Relaxation gettering run finished: a model impurity in a silicon-like host, dissolved to saturation at 1300 K, then held cooler while it diffuses to a fixed number of growing sinks. I need a hold that leaves 0.1 % of it in solution, as quickly as possible.

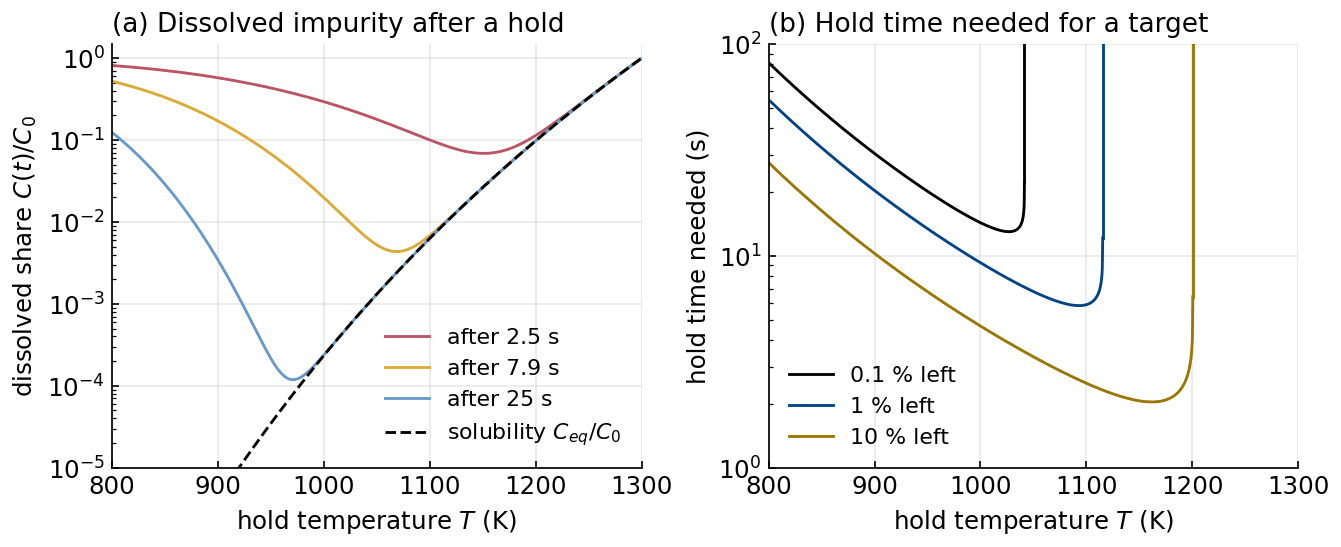

In (b), the minima slide to the left as the target gets stricter. The olive one sits near 1160 K, where the black curve doesn't exist at all. The dashed line in (a) says why: at 1160 K the solubility is still about 4 % of the starting content, so no amount of waiting reaches 0.1 %.

My guess is that only the end of the hold needs the low temperature. The first 90 % of the impurity could leave hotter, where diffusion is faster. If so, a hot start should beat the best single hold.

Quick sum, from (b):

- Best single hold, bottom of the black curve: 13 s.
- Straight down from there to the olive curve: about 4 s. So at that temperature, going from 10 % to 0.1 % takes $13 - 4 = 9$ s.
- Getting to 10 % at the olive minimum instead: about 2 s.
- Hot start, then drop: $2 + 9 = 11$ s.

The subtraction is allowed because the amount captured fixes the sink size. At 10 % left, the sinks are the same whichever temperature got them there.

So the guess holds, and it saves about 2 s in 13, taking the drop as instantaneous.

**Settings for 0.1 %, this impurity:** with two setpoints, 2 s at 1160 K, then 9 s at the temperature of the black minimum. With only one, aim some 20 K below that minimum and allow 15 s. The black curve rises gently on the cool side, but an overshoot of 20 K on the hot side lands beyond the vertical wall, and the target is lost however long I wait.